# Friedel parabola of the surface energy and the surface d-band shift

## Model and conventions

I treat the 4d series from Y to Pd as a model series. Each atom carries ten d spin-orbitals holding $N$ electrons, with $0<N<10$. The local density of d states on atom $i$ is a rectangle of height $10/W_i$ and width $W_i$, centred on the on-site level $\varepsilon_i$. A bulk atom has width $W$ and $Z_b$ nearest neighbours; a surface atom has width $W_s$ and $Z_s$ neighbours. Temperature is zero, atoms sit on the unrelaxed lattice sites, and hopping connects nearest neighbours.

I write $A$ for the area per surface atom and $\gamma$ for the energy per area of one face, counting the d-band energy alone. Core binding energies are measured from the Fermi level $E_F$ and are positive. Every shift is surface minus bulk.

The claims to derive are

$$\gamma A=\frac{(W-W_s)\,N(10-N)}{20},\qquad W_s=W\sqrt{Z_s/Z_b},$$

$$\varepsilon_s-\varepsilon_b=\frac{(W-W_s)(N-5)}{10},\qquad \Delta E_B=\frac{(W-W_s)(5-N)}{10}=\frac{d(\gamma A)}{dN},$$

with the derivative taken at fixed $W$ and $W_s$.

**Coordination.** The twelve fcc neighbour vectors are the permutations of $(\pm1,\pm1,0)$ in units of half the cube edge. Their products with the normal $(1,1,1)$ are $+2$ three times, $0$ six times and $-2$ three times. A (111) surface atom loses the three outward neighbours, so $Z_s/Z_b=9/12$. An atom one layer down keeps all twelve, because no neighbour vector spans two layers. The basal face of ideal hcp has the same count. For bcc (110) the eight vectors $(\pm1,\pm1,\pm1)$ give two outward, four in-plane and two inward neighbours, so $Z_s/Z_b=6/8$. All three faces share the ratio $3/4$, and in all three one layer alone has reduced coordination.

## Route A: moments, electron counting and the band integral

**A1. Width.** Let $h_{i\alpha,j\beta}$ be the hopping between orbital $\alpha$ on atom $i$ and orbital $\beta$ on neighbour $j$. The five orbitals of an atom share one level $\varepsilon_i$. The second moment of the local density of states about $\varepsilon_i$, averaged over the five orbitals, counts the two-step paths out and back:

$$\mu_2=\frac15\sum_{j}\sum_{\alpha\beta}|h_{i\alpha,j\beta}|^2 = Z_i\,\beta_0^2 .$$

Each neighbour contributes the same $\beta_0^2$, whatever the bond direction. Turning the bond multiplies the $5\times5$ hopping matrix by orthogonal matrices on both sides, which leaves the sum of its squared elements unchanged. In the bond frame this sum gives $\beta_0^2=(dd\sigma^2+2\,dd\pi^2+2\,dd\delta^2)/5$.

The on-site levels of the neighbours do not enter $\mu_2$, so a surface level shift leaves the surface second moment alone. The normalised rectangle has second moment

$$\frac1{W_i}\int_{-W_i/2}^{W_i/2}u^2\,du=\frac{W_i^2}{12}.$$

Equating the two gives $W_i=\beta_0\sqrt{12Z_i}$, and hence $W_s=W\sqrt{Z_s/Z_b}$.

**A2. Centre shift.** I require every atom to hold $N$ d electrons. Filling the rectangle up to $E_F$ gives

$$\frac{10}{W_i}\left(E_F-\varepsilon_i+\frac{W_i}{2}\right)=N
\quad\Rightarrow\quad E_F-\varepsilon_i=\frac{W_i(N-5)}{10}.$$

Surface and bulk share one Fermi level. Subtracting the surface relation from the bulk relation yields

$$\varepsilon_s-\varepsilon_b=\frac{(W-W_s)(N-5)}{10}.$$

Since $W_s<W$, the surface centre lies below the bulk centre for $N<5$ and above it for $N>5$.

**A3. Which energy to compare.** The level shift is produced by electron interactions, so summing the occupied band energies counts part of the interaction twice. I make this explicit with a charging penalty:

$$E=\mathrm{Tr}\,\rho H_0+\frac U2\sum_i(q_i-N)^2 .$$

Here $\rho$ is the one-electron density matrix, $q_i$ is the d charge in electrons on atom $i$, and $H_0$ has the same on-site level $\varepsilon_0$ everywhere. Making $E$ stationary gives one-electron states of $H_0$ with added on-site terms $\delta_i=U(q_i-N)$, so $\varepsilon_i=\varepsilon_0+\delta_i$. Written with the densities of states $n_i$ of these states,

$$E=\sum_i\left[\int^{E_F}E\,n_i(E)\,dE-\delta_iq_i+\frac{\delta_i^2}{2U}\right].$$

I now let $U\to\infty$. The shifts $\delta_i$ stay finite, $q_i\to N$, and the last term vanishes. What remains is

$$E=\sum_i\left[\varepsilon_0N+e_i\right],\qquad e_i=\int^{E_F}(E-\varepsilon_i)\,n_i(E)\,dE .$$

The term $\varepsilon_0N$ is the same for a surface and a bulk atom and cancels in the surface energy.

**A4. Surface energy.** With $u=E-\varepsilon_i$ and the upper limit from A2,

$$e_i=\frac{10}{W_i}\int_{-W_i/2}^{W_i(N-5)/10}u\,du
=\frac{W_i}{20}\left[(N-5)^2-25\right]=-\frac{W_iN(10-N)}{20}.$$

One atom per area $A$ has the surface width, so

$$\gamma A=e_s-e_b=\frac{(W-W_s)N(10-N)}{20}.$$

*Check on the bookkeeping.* If I had compared the raw sums of occupied energies, the difference would have contained the extra term $N(\varepsilon_s-\varepsilon_b)$. The total would then have been $(W-W_s)N^2/20$, which grows throughout the series. The parabola therefore depends on the subtraction in A3.

**A5. Core level.** I let the potential that shifts the d level shift the core level $\varepsilon_c$ on the same atom equally. With $E_B=E_F-\varepsilon_c$,

$$\Delta E_B=-(\varepsilon_s-\varepsilon_b)=\frac{(W-W_s)(5-N)}{10}.$$

Differentiating A4 at fixed widths gives $(W-W_s)(10-2N)/20$, which is the same expression.

## Route B: return probability, a dual maximum and the ionised atom

Here I avoid the charging penalty and the integral of energies relative to the band centre. Neutrality enters as a constraint whose multipliers turn out to be the level positions.

**B1. Width from short times.** I put an electron in one d orbital at time zero and ask for the probability of finding it there at time $t$. To second order in $t$, the loss is the sum of the first-order transition probabilities $|h|^2t^2/\hbar^2$ to the neighbours. Averaged over the five starting orbitals,

$$P(t)=1-\frac{Z_i\beta_0^2t^2}{\hbar^2}+\dots$$

The return amplitude is also the Fourier transform of the normalised local density of states. If each of the five orbitals has the same rectangle,

$$P(t)=\left[\frac{\sin(W_it/2\hbar)}{W_it/2\hbar}\right]^2=1-\frac{W_i^2t^2}{12\hbar^2}+\dots$$

Matching the initial loss gives $W_i^2=12Z_i\beta_0^2$, so again $W_s=W\sqrt{Z_s/Z_b}$.

**B2. Constrained energy as a maximum.** I define the energy as the minimum of $\mathrm{Tr}\,\rho H_0$ over density matrices with eigenvalues between 0 and 1 and with prescribed charges $q_i=N_i$. I set $\varepsilon_0=0$. For a finite cluster this is a linear function minimised over a convex set under linear constraints. With $0<N_i<10$, the matrix that fills every spin-orbital of atom $i$ to $N_i/10$ satisfies the constraints strictly inside the set. Lagrange duality then applies:

$$E(\{N_i\})=\max_{\{v_i\}}\left[\min_\rho \mathrm{Tr}\,\rho\Big(H_0+\sum_i v_i\hat q_i\Big)-\sum_iv_iN_i\right].$$

Here $\hat q_i$ is the operator of the d charge on atom $i$. The inner minimum has no charge constraint, so it fills all states of negative energy. The Fermi level is thus the zero of energy, and $v_i$ is the on-site level measured from it.

**B3. Rectangular bands.** I now insert the model: the local density of states on atom $i$ is a rectangle of width $W_i$ centred at $v_i$. The bracket becomes a sum of one-atom functions. For $|v_i|\le W_i/2$,

$$g_i(v_i)=\frac{10}{W_i}\int_{v_i-W_i/2}^{0}E\,dE-v_iN_i
=-\frac5{W_i}\left(v_i-\frac{W_i}{2}\right)^2-v_iN_i .$$

Completing the square gives

$$g_i=-\frac{W_iN_i(10-N_i)}{20}-\frac5{W_i}\left[v_i-\frac{W_i(5-N_i)}{10}\right]^2 .$$

For $v_i>W_i/2$ the band is empty and $g_i=-v_iN_i$ falls with $v_i$. For $v_i<-W_i/2$ the band is full and $g_i=(10-N_i)v_i$ rises with $v_i$. The vertex of the parabola is therefore the global maximum:

$$v_i^*=\frac{W_i(5-N_i)}{10},\qquad e_i(N_i)=-\frac{W_iN_i(10-N_i)}{20}.$$

Setting $N_i=N$ and subtracting the bulk atom from the surface atom, I read off both results:

$$v_s^*-v_b^*=\frac{(W-W_s)(N-5)}{10},\qquad \gamma A=\frac{(W-W_s)N(10-N)}{20}.$$

No double-counting term had to be removed, because the constraint term $-v_iN_i$ is part of the function being maximised.

**B4. Core ionisation.** I remove a fraction $\lambda$ of a core electron from atom $i$ and place it at the Fermi level. The valence shell must then neutralise an extra charge $\lambda$, so $N_i=N+\lambda$ on that atom. I take the screening charge to be d-like and local, the band width of the ionised atom to be unchanged, and all other energy terms that depend on $\lambda$ to be the same at surface and bulk sites. They cancel in the shift.

At the maximum the derivative of $g_i$ with respect to $v_i$ vanishes. The change of $e_i$ with $N_i$ therefore comes from the explicit term $-v_iN_i$ alone:

$$\frac{de_i}{dN_i}=-v_i^* .$$

The shift per removed electron at $\lambda\to0$ is

$$\Delta E_B=\frac{d(e_s-e_b)}{dN}=\frac{d(\gamma A)}{dN}=-(v_s^*-v_b^*)=\frac{(W-W_s)(5-N)}{10}.$$

The middle equality holds because $\gamma A$ is the difference of the same two one-atom functions.

**B5. The whole Z+1 step.** Removing one full core electron takes $\lambda$ from 0 to 1, and the screened atom has the valence charge of the next element. For $N\le9$, with $e_i(10)=0$ by continuity,

$$\Delta E_B^{Z+1}=\int_0^1\frac{(W-W_s)(5-N-\lambda)}{10}\,d\lambda
=\frac{(W-W_s)(9-2N)}{20}.$$

This equals $\gamma A$ at $N+1$ minus $\gamma A$ at $N$, with the host widths kept. It is the derivative of the parabola at the midpoint $N+\tfrac12$, and it lies below the derivative at $N$ by $(W-W_s)/20$. The derivative formula is thus the differential form of the Z+1 rule. The full step changes sign at $N=9/2$, while the differential form changes sign at $N=5$.

## Numbers for the model series

I assume one common bulk width $W=$ 6 eV and one sp electron per atom, so that $N$ is the group number minus one. With $Z_s/Z_b=3/4$ the surface width is 5.20 eV and $W-W_s=$ 0.804 eV. All energies in the table are in eV, and $\gamma A$ is per surface atom.

| Element label | $N$ | $\gamma A$ | $\varepsilon_s-\varepsilon_b$ | $\Delta E_B$ | $\Delta E_B^{Z+1}$ |
|---|---|---|---|---|---|
| Y | 2 | 0.643 | -0.241 | 0.241 | 0.201 |
| Zr | 3 | 0.844 | -0.161 | 0.161 | 0.121 |
| Nb | 4 | 0.965 | -0.080 | 0.080 | 0.040 |
| Mo | 5 | 1.005 | 0 | 0 | -0.040 |
| Tc | 6 | 0.965 | 0.080 | -0.080 | -0.121 |
| Ru | 7 | 0.844 | 0.161 | -0.161 | -0.201 |
| Rh | 8 | 0.643 | 0.241 | -0.241 | -0.281 |
| Pd | 9 | 0.362 | 0.322 | -0.322 | -0.362 |

These are values of the model, labelled by element through the assumed filling. The surface energy peaks at the half-filled band, where the centre shift and the differential core shift vanish.

$N$ is varied continuously from Y to Pd in the plot of $\gamma A$, $\Delta E_B$ and $\Delta E_B^{Z+1}$, with $W=$ 6 eV and $Z_s/Z_b=3/4$ held fixed. The differential core shift crosses zero at $N=5$, where the parabola has its maximum. The full Z+1 step runs parallel to it, lower by 0.040 eV, and changes sign earlier, at $N=9/2$.

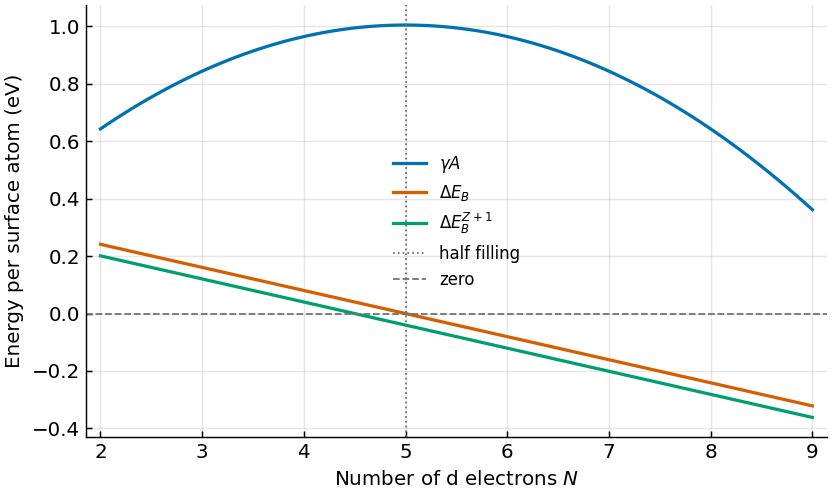

**A scale for Pd from its vacancy.** The same one-atom energies give the vacancy formation energy $E_v$ of an fcc crystal. I remove an atom and reinsert it as a bulk atom, so the atom count is unchanged. Twelve neighbours then have eleven bonds each:

$$E_v=12\,W\left(1-\sqrt{\tfrac{11}{12}}\right)\frac{N(10-N)}{20}.$$

Dividing $\gamma A$ by $E_v$ removes both $W$ and $N$:

$$\frac{\gamma A}{E_v}=\frac{1-\sqrt{3/4}}{12\left(1-\sqrt{11/12}\right)} .$$

The ratio is 0.262. With $E_v=$ 1.85 eV for Pd (compiled value, Mehl 1996), the model gives $\gamma A=$ 0.485 eV per (111) surface atom. At $N=9$ this $E_v$ corresponds to $W=$ 8.05 eV, which is larger than the width assumed in the table, and the Pd surface energy rises in the same proportion.

## What each route assumes

**Shared premises.** Both routes use a rectangular local density of states, nearest-neighbour hopping of unchanged strength at the surface, a single reduced-coordination layer and local d-charge neutrality. Both leave out every energy term besides the d band. The derivative with respect to $N$ is taken at fixed widths. If the widths vary along the series, the total derivative of $\gamma A$ gains the term $\frac{N(10-N)}{20}\frac{d(W-W_s)}{dN}$, which is not part of the core shift.

**Route A** fixes the width by the second moment averaged over the five orbitals. It obtains neutrality as the limit of an infinitely stiff charging penalty. Its core shift is an initial-state quantity and requires the core level to follow the d level rigidly.

**Route B** fixes the width by the initial loss of return probability and takes the same rectangle for each orbital. It imposes neutrality as a constraint and needs $0<N<10$ for the duality step. It does not require a rigid core level. In its place it assumes complete local d screening of the core hole, an unchanged width on the ionised atom, and equal remaining ionisation terms at both sites.

The two core shifts coincide to first order in the removed core charge. For a whole electron, Route B adds $-(W-W_s)/20$, the curvature contribution of the parabola.